## Capacity of a coherent photonic reservoir with 10 monitored outputs

### Problem

A photonic reservoir is a fixed optical network driven by a stationary sequence of symbols $u(n)$, where $n$ counts symbol periods. Consider a coherent network of $J$ = 36 nodes, of which $N$ = 10 are monitored by photodiodes. Each photocurrent is sampled once per symbol, and the samples form the column vector $\mathbf I(n)$. The trained linear readout is

$$\hat z(n)=w_0+\mathbf w^{\mathsf T}\mathbf I(n), \tag{1}$$

with a dimensionless offset $w_0$ and real weights $\mathbf w$ in $\mathrm{A^{-1}}$.

A *target* $z(n)$ is a real, dimensionless, zero-mean function of the present and past symbols $u_d\equiv u(n-d)$, $d=0,1,2,\dots$ Its *capacity* is the normalised explained variance

$$C[z]=1-\min_{w_0,\mathbf w}\frac{\langle (z-\hat z)^2\rangle}{\langle z^2\rangle}. \tag{2}$$

Photocurrents and targets are taken to be jointly stationary, with finite second moments. Angle brackets denote ensemble averages, so the weights are optimised on the ensemble, and each target has its own weights. A set of targets is orthonormal if $\langle z_l z_{l'}\rangle=\delta_{ll'}$.

For the numerical parts, take the following model network. The nodes $j=0,\dots,J-1$ form a closed ring, with node indices understood modulo $J$. Each hop delays the field by one symbol period, shifts its phase by a multiple of $2\pi$ and multiplies its amplitude by $r<1$, which includes all waveguide, coupler and tap losses. The complex amplitudes, normalised so that $|a_j|^2$ is a power, obey

$$a_j(n)=r\,a_{j-1}(n-1)+b_j\sqrt P\,[1+m\,u(n)]. \tag{3}$$

The symbols are independent and equal to $+1$ or $-1$ with equal probability. Light is fed in at two nodes, with $b_0=b$ and $b_1=rb\,e^{i\varphi}$; the other $b_j$ are zero. A thermal phase shifter sets $\varphi$, and the operating point is $\varphi=2\pi/3$. At the nodes $k=1,\dots,N$ a fraction $\tau$ of the power reaches a photodiode of responsivity $\mathcal R$, so that $I_k=\mathcal R\tau|a_k|^2$ in the absence of noise.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Carrier power | $P$ | 20 mW | given |
| Field modulation depth | $m$ | 0.5 | given |
| Amplitude factor per hop | $r$ | 0.97 | assumed |
| Feed coefficient | $b$ | 0.1 | assumed |
| Tap fraction | $\tau$ | 0.02 | assumed |
| Responsivity | $\mathcal R$ | 1 A/W | assumed |
| Noise per sample (rms), part (e) | $\sigma$ | 1 µA | assumed |

Results that depend on the assumed values are properties of this model.

**(a)** For a general network, show that the capacities of any orthonormal set of targets sum to at most the rank of the photocurrent covariance matrix.

**(b)** Find the covariance matrix and its rank for the noise-free ring.

**(c)** Find the summed capacity of the linear targets $u_d$ and that of the quadratic targets $u_du_e$, $d<e$, at the operating point and as functions of $\varphi$.

**(d)** A specification asks that each of the $L$ = 16 most recent symbols be recalled with a capacity of at least $C_*$ = 0.9. Can any network with $N$ monitored outputs meet it? What does the noise-free ring achieve?

**(e)** Add to each photocurrent a zero-mean noise of rms value $\sigma$, independent of the input and of the optical power and uncorrelated between detectors. Find the total capacity.

### Solution

#### (a) The bound

Define the fluctuations and their covariance matrix,

$$\mathbf x=\mathbf I-\langle\mathbf I\rangle,\qquad \Sigma=\langle\mathbf x\mathbf x^{\mathsf T}\rangle .$$

The matrix $\Sigma$ has the unit $\mathrm{A^2}$ and is real, symmetric and positive semidefinite. It therefore has orthonormal eigenvectors $\mathbf e_\mu$ with eigenvalues $\lambda_\mu\ge0$. Let $K$ be its rank, and number the positive eigenvalues $\mu=1,\dots,K$.

An eigenvector with $\lambda_\mu=0$ gives $\langle(\mathbf e_\mu^{\mathsf T}\mathbf x)^2\rangle=0$. That combination of currents vanishes with probability one and contributes nothing to a readout. From the other eigenvectors form the dimensionless signals

$$\chi_\mu=\frac{\mathbf e_\mu^{\mathsf T}\mathbf x}{\sqrt{\lambda_\mu}},\qquad \langle\chi_\mu\rangle=0,\qquad \langle\chi_\mu\chi_\nu\rangle=\delta_{\mu\nu}.$$

Every readout (1) can be written as $\hat z=c_0+\sum_{\mu=1}^K c_\mu\chi_\mu$, and every such expression is a readout. For a target of unit variance, expanding the error and completing the squares gives

$$\langle(z-\hat z)^2\rangle=1-\sum_{\mu=1}^K\langle z\chi_\mu\rangle^2+c_0^2+\sum_{\mu=1}^K\bigl(c_\mu-\langle z\chi_\mu\rangle\bigr)^2 .$$

The minimum lies at $c_0=0$ and $c_\mu=\langle z\chi_\mu\rangle$. With $\mathbf g=\langle\mathbf x z\rangle$, Eq. (2) becomes

$$C[z]=\sum_{\mu=1}^K\langle z\chi_\mu\rangle^2=\mathbf g^{\mathsf T}\Sigma^{+}\mathbf g, \tag{4}$$

where $\Sigma^+=\sum_{\mu=1}^K\mathbf e_\mu\mathbf e_\mu^{\mathsf T}/\lambda_\mu$ is the pseudoinverse, equal to $\Sigma^{-1}$ when $K=N$. Since $\mathbf g$ is in A and $\Sigma^+$ in $\mathrm{A^{-2}}$, the capacity is dimensionless.

Now take a finite orthonormal set of targets $z_l$ and project one signal $\chi_\mu$ onto it. The mean square of the remainder cannot be negative:

$$0\le\Bigl\langle\Bigl(\chi_\mu-\sum_l\langle z_l\chi_\mu\rangle z_l\Bigr)^2\Bigr\rangle=1-\sum_l\langle z_l\chi_\mu\rangle^2 . \tag{5}$$

This is Bessel's inequality. Summing Eq. (4) over the targets and exchanging the two sums gives

$$\boxed{\;\sum_l C[z_l]=\sum_{\mu=1}^K\sum_l\langle z_l\chi_\mu\rangle^2\le K=\operatorname{rank}\Sigma\le N\;} \tag{6}$$

For an infinite set the partial sums are nondecreasing and bounded by $K$, so Eq. (6) holds in the limit as well. The sum equals $K$ precisely when every remainder in Eq. (5) vanishes, that is, when each photocurrent fluctuation can be expanded in the targets with convergence in mean square.

Neither the number of nodes nor the network equations entered the proof. The total capacity of the 36-node network with readout (1) is therefore at most 10.

For the calculations below, Eq. (4) summed over any family of unit-variance targets can be written as a trace:

$$\sum_l C[z_l]=\operatorname{tr}\Bigl(\Sigma^+\sum_l\mathbf g_l\mathbf g_l^{\mathsf T}\Bigr),\qquad \mathbf g_l=\langle\mathbf x z_l\rangle . \tag{7}$$

#### (b) Covariance of the ring

Iterating Eq. (3) into the past removes the initial state, because $r<1$, and leaves the stationary field

$$a_k(n)=\sqrt P\sum_{d=0}^\infty r^d\,b_{k-d}\,(1+m\,u_d). \tag{8}$$

For $1\le k\le J-1$ the contributing delays are $d=k+Jq$ and $d=k-1+Jq$, where $q=0,1,\dots$ counts round trips. With the round-trip factor $\rho=r^J$,

$$a_k=b\sqrt P\,r^k\bigl(y_k+e^{i\varphi}y_{k-1}\bigr),\qquad y_j=\bar y+m\,\xi_j,$$

$$\bar y=\frac1{1-\rho},\qquad \xi_j=\sum_{q=0}^\infty\rho^q\,u_{j+Jq}.$$

The variables $\xi_0,\dots,\xi_{J-1}$ contain disjoint sets of symbols and are therefore independent. Each has zero mean and the variance

$$v_1=\sum_{q=0}^\infty\rho^{2q}=\frac1{1-\rho^2}.$$

Square-law detection gives

$$I_k=I_0\,r^{2k}\bigl(y_k^2+y_{k-1}^2+2\cos\varphi\;y_ky_{k-1}\bigr),\qquad I_0=\mathcal R\tau b^2P .$$

Inserting $y_j=\bar y+m\xi_j$ and subtracting the mean, $I_0r^{2k}[2\bar y^2(1+\cos\varphi)+2m^2v_1]$, leaves

$$\begin{aligned}\frac{x_k}{I_0r^{2k}}={}&2m\bar y(1+\cos\varphi)(\xi_k+\xi_{k-1})\\&+m^2\bigl[(\xi_k^2-v_1)+(\xi_{k-1}^2-v_1)\bigr]\\&+2m^2\cos\varphi\;\xi_k\xi_{k-1}.\end{aligned} \tag{9}$$

The targets $u_d$ and $u_du_e$ with $d<e$ form an orthonormal set. Each has zero mean and squares to 1, and the product of two different ones contains some symbol to the first power and so averages to zero.

The first line of Eq. (9) is a sum of linear targets. The second line is a sum of quadratic targets, because $u_d^2=1$ gives

$$\xi_j^2-v_1=2\sum_{q<q'}\rho^{q+q'}u_{j+Jq}\,u_{j+Jq'} .$$

The variance of this quantity is a double geometric series,

$$v_2=4\sum_{q<q'}\rho^{2(q+q')}=\frac{4\rho^2}{(1-\rho^2)(1-\rho^4)} .$$

The third line is also a sum of quadratic targets, and $\xi_k\xi_{k-1}$ has the variance $v_1^2$.

The quantities $\xi_j$, $\xi_j^2-v_1$ and $\xi_k\xi_{k-1}$ are built from disjoint sets of targets, so they are mutually uncorrelated. Neighbouring currents $x_k$ and $x_{k+1}$ share $\xi_k$ and $\xi_k^2-v_1$, and currents farther apart share no term. Let $T$ be the $N\times N$ matrix with 2 on the diagonal, 1 on the two adjacent diagonals and 0 elsewhere, let $D=\operatorname{diag}(r^{2k})$, and let $\mathbb 1$ be the unit matrix. The noise-free covariance is then $\Sigma_s=\Sigma_{\rm lin}+\Sigma_{\rm quad}$, with

$$\Sigma_{\rm lin}=I_0^2\,D\,(AT)\,D,\qquad \Sigma_{\rm quad}=I_0^2\,D\,(BT+\Gamma\,\mathbb 1)\,D, \tag{10}$$

$$A=4m^2\bar y^2(1+\cos\varphi)^2v_1,\qquad B=m^4v_2,\qquad \Gamma=4m^4v_1^2\cos^2\varphi .$$

The vectors with components $\sin[kp\pi/(N+1)]$ vanish at $k=0$ and $k=N+1$. The identity $\sin(k-1)\theta+\sin(k+1)\theta=2\cos\theta\sin k\theta$ then shows that they are eigenvectors of $T$, with eigenvalues

$$t_p=2+2\cos\frac{p\pi}{N+1}>0,\qquad p=1,\dots,N .$$

Since $B>0$ and $A,\Gamma\ge0$, the matrix $(A+B)T+\Gamma\mathbb 1$ is positive definite. Because $D$ is invertible, the rank of $\Sigma_s$ is $K=N$ = 10 at every $\varphi$.

The data give $\rho$ = 0.334, $\bar y$ = 1.50, $v_1$ = 1.13 and $v_2$ = 0.509. The current scale is

$I_0$ = (1 A/W) × 0.02 × (0.1)² × (20 mW) = 4 µA.

At the operating point $A$ = 0.634, $B$ = 0.0318 and $\Gamma$ = 0.0792. The rms fluctuation $I_0r^{2k}\sqrt{2(A+B)+\Gamma}$ falls from 4.47 µA at the first detector to 2.58 µA at the last.

The rank depends on the feed. If all $J$ coefficients $b_j$ had the same nonzero value, Eq. (8) would give the same field at every node. The noise-free photocurrents would coincide, and Eq. (6) would limit the total capacity to 1.

#### (c) Linear and quadratic capacity

Equation (9) is an expansion $\mathbf x=\sum_l\mathbf g_lz_l$ in the linear and quadratic targets. The sum of $\mathbf g_l\mathbf g_l^{\mathsf T}$ over the linear targets is therefore $\Sigma_{\rm lin}$, and the sum over the quadratic targets is $\Sigma_{\rm quad}$. When Eq. (10) is inserted in Eq. (7), the factors $I_0^2$ and $D$ cancel in the trace. In the eigenbasis of $T$,

$$C_{\rm lin}=\sum_{p=1}^N\frac{At_p}{(A+B)t_p+\Gamma},\qquad C_{\rm quad}=\sum_{p=1}^N\frac{Bt_p+\Gamma}{(A+B)t_p+\Gamma}. \tag{11}$$

The two terms with the same $p$ add to 1, so $C_{\rm lin}+C_{\rm quad}=N$ and the ring attains the bound (6). Any target orthogonal to all the linear and quadratic ones has $\mathbf g=0$ and hence zero capacity.

At the operating point, $C_{\rm lin}$ = **8.23** and $C_{\rm quad}$ = **1.77**. Equation (11) gives the following dependence on the phase.

| $\varphi$ | $C_{\rm lin}$ | $C_{\rm quad}$ | Sum |
|---|---|---|---|
| $0$ | 9.47 | 0.53 | 10.00 |
| $\pi/2$ | 9.88 | 0.12 | 10.00 |
| $2\pi/3$ | 8.23 | 1.77 | 10.00 |
| $5\pi/6$ | 2.04 | 7.96 | 10.00 |
| $\pi$ | 0 | 10.00 | 10.00 |

The phase shifter moves capacity between the two families and leaves the total fixed. At $\varphi=\pi$ the mean field at each monitored node, proportional to $1+e^{i\varphi}$, vanishes. The first line of Eq. (9) vanishes with it, and the whole capacity is quadratic.

The linear capacity stays close to $N$ up to $\varphi=\pi/2$ and then falls to zero, crossing the rising quadratic capacity between the operating point and $\varphi=5\pi/6$. The figure shows both parts of Eq. (11) against $\varphi$ for the noise-free ring with $N$ = 10, $J$ = 36, $m$ = 0.5 and $r$ = 0.97. Their sum lies on the bound (6) at every phase.

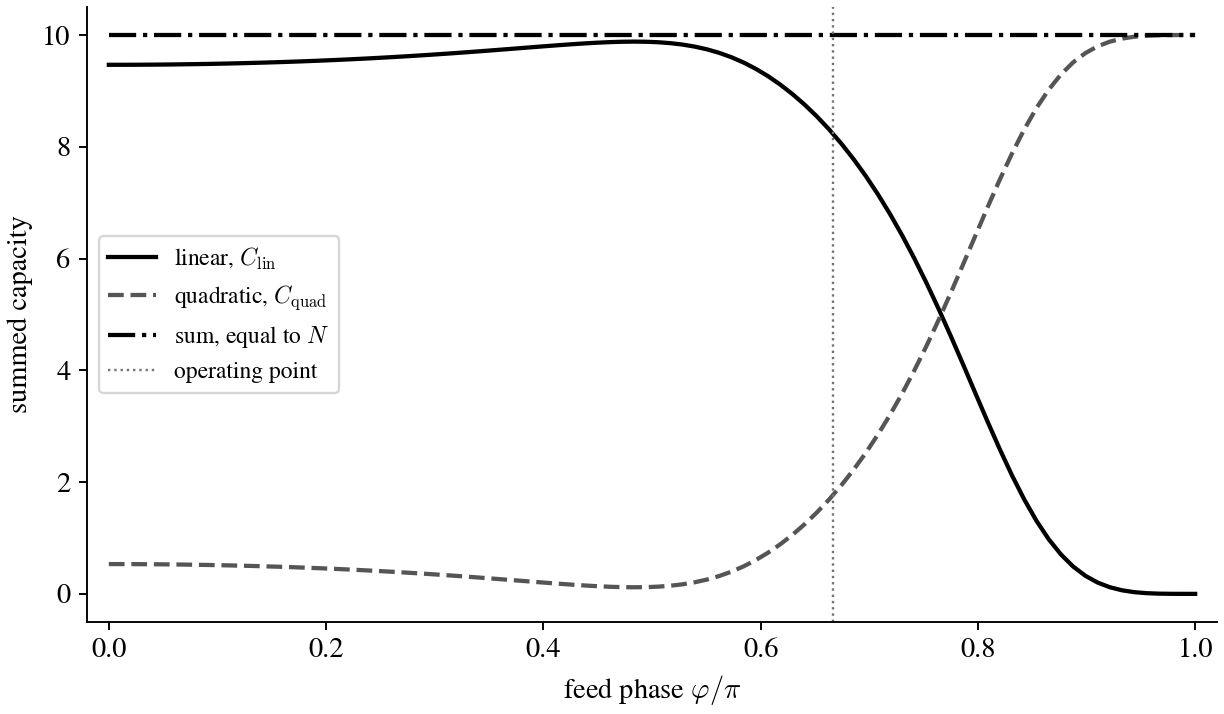

#### (d) The recall specification

The targets $u_0,\dots,u_{L-1}$ are orthonormal, so by Eq. (6) the specification requires

$$LC_*\le K\le N .$$

Here $LC_*$ = 14.4, which exceeds 10. **No network with 10 monitored outputs and readout (1) meets the specification**, whatever its number of nodes. A necessary condition is a covariance of rank at least 15, and hence at least that many photocurrents. With 10 outputs, the capacity averaged over the $L$ symbols is at most $N/L$ = 0.625.

For the ring, write the delay as $d=j+Jq$ with $0\le j\le J-1$. By Eq. (9), the vector $\mathbf g$ of the target $u_d$ is zero for $j>N$ and proportional to $\rho^q$ for $j\le N$. By Eq. (4), the capacity is then proportional to $\rho^{2q}$, and the delays with $q=0$ carry the fraction $1/v_1=1-\rho^2$ of $C_{\rm lin}$. Since $N<L\le J$, the $L$ most recent symbols include all the contributing delays with $q=0$ and none with $q>0$:

$$\sum_{d=0}^{L-1}C[u_d]=(1-\rho^2)\,C_{\rm lin}.$$

At the operating point this sum is 7.31, an average of **0.457** per symbol. The symbols with $N<d<L$ are present in the fields at the unmonitored nodes $d$ and $d+1$, but their capacity is zero.

#### (e) Detector noise

Noise that is independent of the input is uncorrelated with every target and leaves each $\mathbf g_l$ unchanged. The covariance becomes $\Sigma=\Sigma_s+\sigma^2\mathbb 1$, which still has rank $N$. Let $\lambda^{(s)}_\mu$ be the eigenvalues of $\Sigma_s$. Summed over all linear and quadratic targets, Eq. (7) gives

$$C_{\rm tot}=\operatorname{tr}\bigl[(\Sigma_s+\sigma^2\mathbb 1)^{-1}\Sigma_s\bigr]=\sum_{\mu=1}^N\frac{\lambda^{(s)}_\mu}{\lambda^{(s)}_\mu+\sigma^2}<N . \tag{12}$$

The inequality is strict because the noise cannot be expanded in functions of the input, so the remainders in Eq. (5) no longer vanish.

Diagonalising $\Sigma_s$ from Eq. (10) at the operating point gives eigenvalues from 1.01 µA² to 30.5 µA², while $\sigma^2$ = 1 µA². The weakest eigenvector contributes 0.502 to Eq. (12) and the strongest 0.968. The sum of all $N$ terms is $C_{\rm tot}$ = **8.52**. Replacing the last factor $\Sigma_s$ in the trace by $\Sigma_{\rm lin}$ or $\Sigma_{\rm quad}$ divides this total into a linear part of 7.22 and a quadratic part of 1.29.

Each $\lambda^{(s)}_\mu$ is proportional to $I_0^2$ and hence to $P^2$. Doubling the carrier power to 40 mW multiplies the eigenvalues by 4 and raises the total to 9.52. As $P/\sigma\to\infty$ in this model, every term of Eq. (12) tends to 1, and the total capacity approaches the rank, 10, from below.